Dear colleague,

A photon of fixed energy does not leave the same number of quasiparticles in a superconductor each time it is absorbed, and this scatter limits how well the photon energy can be read. If the energy $E$ creates on average $\eta E/\Delta$ quasiparticles, with a variance $F$ times that mean, the resolving power $R=E/W$, where $W$ is the full width at half maximum on the energy scale, obeys
\begin{equation}
R\;\le\; R_0=\frac{1}{2\sqrt{2\ln 2}}\sqrt{\frac{\eta E}{F\Delta}} .
\label{eq:result}
\end{equation}
Equality holds when every quasiparticle is counted and the readout adds no noise. The derivation rests on the following premises.

\section*{Premises and conventions}

The energy $\Delta$ is the smallest energy of one quasiparticle, so that breaking one Cooper pair costs at least $2\Delta$. The photon has a sharp energy $E$, it is absorbed completely, and it is the sole source of energy for the quasiparticles it creates. Let $N$ be the number of these quasiparticles at the end of the cascade, before any of them is lost. Over repeated absorptions,
\begin{equation}
m\equiv\langle N\rangle=\frac{\eta E}{\Delta},
\qquad
\mathrm{Var}\,N=F\,m ,
\label{eq:premise}
\end{equation}
with $0<\eta<1$ and $F>0$. The numbers $\eta$, $F$ and $\Delta$ are the same for all photon energies in the range considered.

The readout is described by two parameters. Each quasiparticle is recorded with probability $p$, where $0<p\le 1$, independently of the other quasiparticles and of $N$. The number recorded is $K$. The instrument then returns
\begin{equation}
S=K+A ,
\label{eq:reading}
\end{equation}
where the added noise $A$ has mean zero and variance $a^2$, and is independent of $K$. Both $p$ and $a$ are independent of the photon energy. Noise is thus expressed as a number of quasiparticles, and fluctuations of a thermal background, once its mean has been subtracted, are part of $A$.

The photon energy is inferred from $S$ by a linear scale, calibrated so that its mean is correct.

\section*{From standard deviation to width}

For a Gaussian line with standard deviation $\sigma$, the height at a distance $x$ from the centre, relative to the peak, is $\exp(-x^2/2\sigma^2)$. Setting this equal to one half gives $x^2=2\sigma^2\ln 2$. The two half-height points lie on either side of the centre, so their separation is
\begin{equation}
W=c\,\sigma,\qquad c=2\sqrt{2\ln 2} .
\label{eq:width}
\end{equation}
Numerically, $c$ is 2.355. I use (\ref{eq:width}) as the definition of $W$ throughout. For a Gaussian line it is the actual full width at half maximum; for a line of another shape it is the full width of the Gaussian with the same variance. With this convention the variance is all that has to be calculated.

\section*{Perfect counting}

Take first $p=1$ and $a=0$, so that $S=N$. By (\ref{eq:premise}) the mean count is proportional to $E$, with $\eta/\Delta$ quasiparticles per unit energy. The calibrated estimate of the photon energy is therefore
\begin{equation}
\hat E=\frac{\Delta}{\eta}\,N,
\qquad
\langle\hat E\rangle=\frac{\Delta}{\eta}\,\frac{\eta E}{\Delta}=E .
\label{eq:ideal-estimate}
\end{equation}
Multiplying a random quantity by a constant multiplies its variance by the square of that constant. Hence
\begin{equation}
\sigma_0^2=\left(\frac{\Delta}{\eta}\right)^{2}F\,\frac{\eta E}{\Delta}
=\frac{F\Delta E}{\eta} .
\label{eq:ideal-variance}
\end{equation}
The width follows from (\ref{eq:width}), and dividing $E$ by it gives the resolving power:
\begin{equation}
W_0=c\sqrt{\frac{F\Delta E}{\eta}},
\qquad
R_0=\frac{E}{W_0}=\frac{1}{c}\sqrt{\frac{\eta E}{F\Delta}}
=\frac{1}{c}\sqrt{\frac{m}{F}} .
\label{eq:ideal-power}
\end{equation}
This is the right-hand side of (\ref{eq:result}). The width grows as $\sqrt E$, and so does the resolving power: a photon of four times the energy gives a line twice as wide in energy and half as wide relative to its position.

\section*{Where the scatter resides}

Energy conservation shows what the scatter in $N$ means. Define
\begin{equation}
Q=E-N\Delta .
\label{eq:lost}
\end{equation}
This is the part of the photon energy that is not stored as gap energy of quasiparticles. It includes the energy passed to phonons and any excess energy that quasiparticles have above $\Delta$. Since every quasiparticle carries at least $\Delta$ and the photon supplies all the energy, $Q\ge 0$ in each event. From (\ref{eq:premise}),
\begin{equation}
\langle Q\rangle=(1-\eta)E,
\qquad
\mathrm{Var}\,Q=\Delta^2\,\mathrm{Var}\,N=\eta F\Delta E .
\label{eq:lost-moments}
\end{equation}
Substituting $N\Delta=E-Q$ in (\ref{eq:ideal-estimate}), and writing $E=(E-\langle Q\rangle)/\eta$, gives the error of a single measurement:
\begin{equation}
\hat E-E=-\frac{Q-\langle Q\rangle}{\eta} .
\label{eq:error}
\end{equation}
A perfect counter therefore misjudges the photon energy because the division of that energy between gap energy and everything else varies from event to event.

The same argument explains why $\eta<1$ accompanies $F>0$ in the premises. If $\eta$ were 1, the mean of $Q$ would vanish. A quantity that is never negative and has mean zero is zero with probability one. Then $N=E/\Delta$ in every event, and $F$ would be zero.

\section*{Loss and added noise}

Now let $p$ and $a$ be general. For a given $N$, the recorded number $K$ is a sum of $N$ independent terms, each equal to 1 with probability $p$ and to 0 otherwise. One such term has mean $p$. Its square equals itself, so its variance is $p-p^2=p(1-p)$. Means add, and variances of independent terms add, which gives a conditional mean $pN$ and a conditional variance $p(1-p)N$. The conditional mean square is the sum of the variance and the squared mean:
\begin{equation}
\langle K^2\rangle_{N}=p(1-p)N+p^2N^2 .
\label{eq:conditional}
\end{equation}
Next average over $N$, using $\langle N^2\rangle=Fm+m^2$, and subtract $\langle K\rangle^2=p^2m^2$:
\begin{equation}
\mathrm{Var}\,K=p^2Fm+p(1-p)m .
\label{eq:thinned}
\end{equation}
The first term is the original scatter, scaled by the collection probability. The second is new scatter, due to chance in which quasiparticles are recorded.

Because $A$ is independent of $K$, its variance adds, so that $\mathrm{Var}\,S=\mathrm{Var}\,K+a^2$. The mean reading is $pm=p\eta E/\Delta$, and the calibrated estimate becomes $\hat E=\Delta S/(\eta p)$, again with mean $E$. Its relative variance is the variance of $S$ divided by the square of the mean of $S$:
\begin{equation}
\frac{\sigma^2}{E^2}=\frac{\mathrm{Var}\,S}{p^2m^2}
=\frac{1}{m}\left(F+\frac{1-p}{p}\right)+\frac{a^2}{p^2m^2} .
\label{eq:relative}
\end{equation}
With $R=E/W=E/(c\sigma)$, this yields
\begin{equation}
R=\frac{1}{c}\left[\frac{1}{m}\left(F+\frac{1-p}{p}\right)+\frac{a^2}{p^2m^2}\right]^{-1/2} .
\label{eq:general-power}
\end{equation}
The terms $(1-p)/p$ and $a^2/(p^2m^2)$ cannot be negative. Dropping them can therefore only lower the bracket or leave it unchanged, and what remains is $F/m$. Comparison with (\ref{eq:ideal-power}) gives $R\le R_0$, which proves (\ref{eq:result}) for every readout of the stated kind. Equality requires both dropped terms to vanish, that is, $p=1$ and $a=0$.

Equation (\ref{eq:relative}) also shows how much collection matters. Loss replaces $F$ by $F+(1-p)/p$. The loss contribution equals the original one when $(1-p)/p=F$, or
\begin{equation}
p_*=\frac{1}{1+F} .
\label{eq:pstar}
\end{equation}
The smaller $F$ is, the closer to 1 the collection probability must be if loss is not to dominate the scatter from the cascade.

\section*{What a set of line widths can tell you}

Multiplying (\ref{eq:relative}) by $c^2E^2$ and inserting $m=\eta E/\Delta$ gives
\begin{equation}
W^2=c^2\left[\frac{\Delta}{\eta}\left(F+\frac{1-p}{p}\right)E
+\left(\frac{a\Delta}{\eta p}\right)^2\right] .
\label{eq:straight}
\end{equation}
Under the premises, $W^2$ plotted against $E$ is a straight line. Its intercept at $E=0$ measures the added noise, and its slope measures the cascade and the loss together. The slope contains $F$ and $p$ in the single combination $F+(1-p)/p$. Even with $\Delta/\eta$ known, the slope alone thus does not separate an intrinsic scatter from incomplete collection; an independent value of $p$ is needed to extract $F$.

\section*{Counting pairs instead}

The value of $F$ depends on what is counted. Suppose all $N$ quasiparticles come from broken pairs, two from each, and let $M=N/2$ be the number of pairs broken. Then $\langle M\rangle=m/2$ and $\mathrm{Var}\,M=Fm/4$, so the variance-to-mean ratio for pairs is
\begin{equation}
F_M=\frac{Fm/4}{m/2}=\frac{F}{2} .
\label{eq:pairs}
\end{equation}
The ratio that enters the resolving power is unchanged, since $\langle M\rangle/F_M=(m/2)/(F/2)=m/F$. Either convention gives the same $R_0$, provided the mean and the variance ratio refer to the same objects. Combining the number of quasiparticles with the variance ratio of pairs would overstate $R_0$ by a factor $\sqrt2$.

\section*{An aluminium detector under X-rays}

Consider a model of your aluminium detector under X-rays of 5.9~keV. I assume a gap parameter $\Delta$ of 0.18~meV, a creation efficiency $\eta$ of 0.6 and a variance ratio $F$ of 0.2, referred to single quasiparticles. The results below belong to this model.

The mean number of quasiparticles from (\ref{eq:premise}) is 19.7~million, and its standard deviation $\sqrt{Fm}$ is 1.98~thousand. Equation (\ref{eq:ideal-power}) then gives a width $W_0$ of 1.40~eV and a limiting resolving power $R_0$ of 4210.

For the readout I assume a collection probability $p$ of 0.9 and an added noise $a$ of 1000 quasiparticles. The value of $p_*$ from (\ref{eq:pstar}) is 0.833, so the assumed collection lies above it and loss contributes less variance than the cascade. Equation (\ref{eq:straight}) gives a width of 1.92~eV, and the resolving power falls to 3080, which is 73.1~per cent of the limit.

How far does the readout hold the resolving power below its limit at other photon energies? The plot shows $R$ against $E$ for the same detector, with $\Delta$ = 0.18 meV, $\eta$ = 0.6 and $F$ = 0.2: the limit $R_0$, the result with loss alone at $p$ = 0.9, and the result with added noise of $a$ = 1000 quasiparticles as well. Loss lowers $R$ by the same factor at every energy, whereas the further reduction by added noise is relatively largest for soft photons and becomes a small correction towards the upper end of the range.

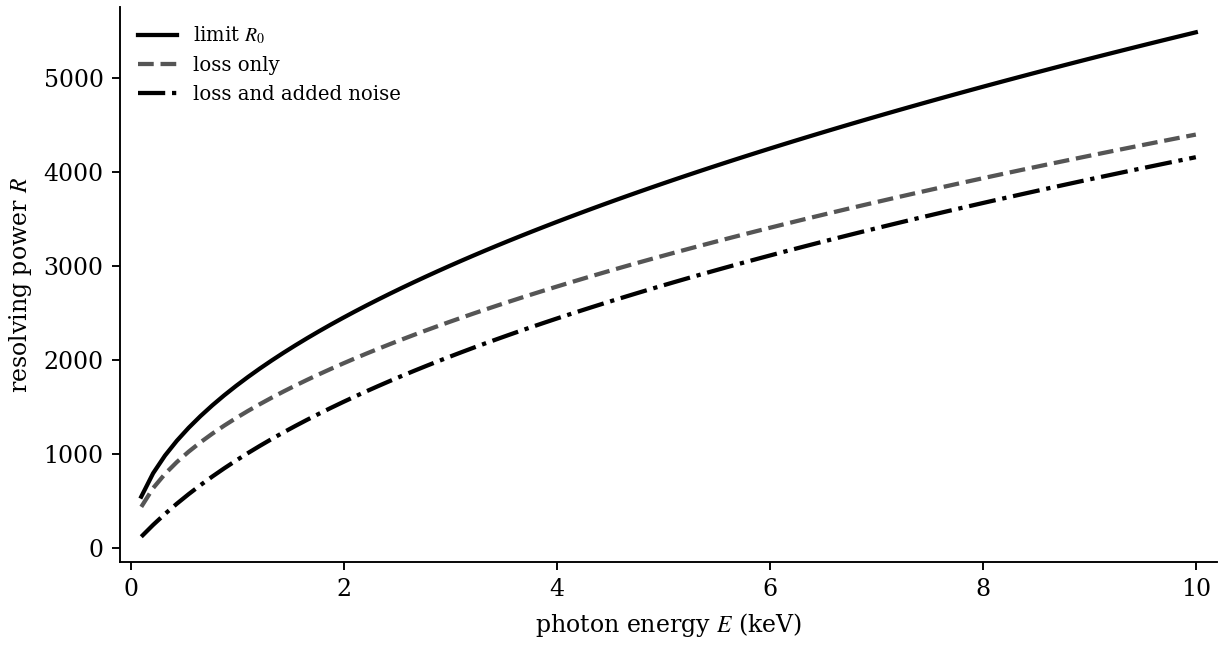

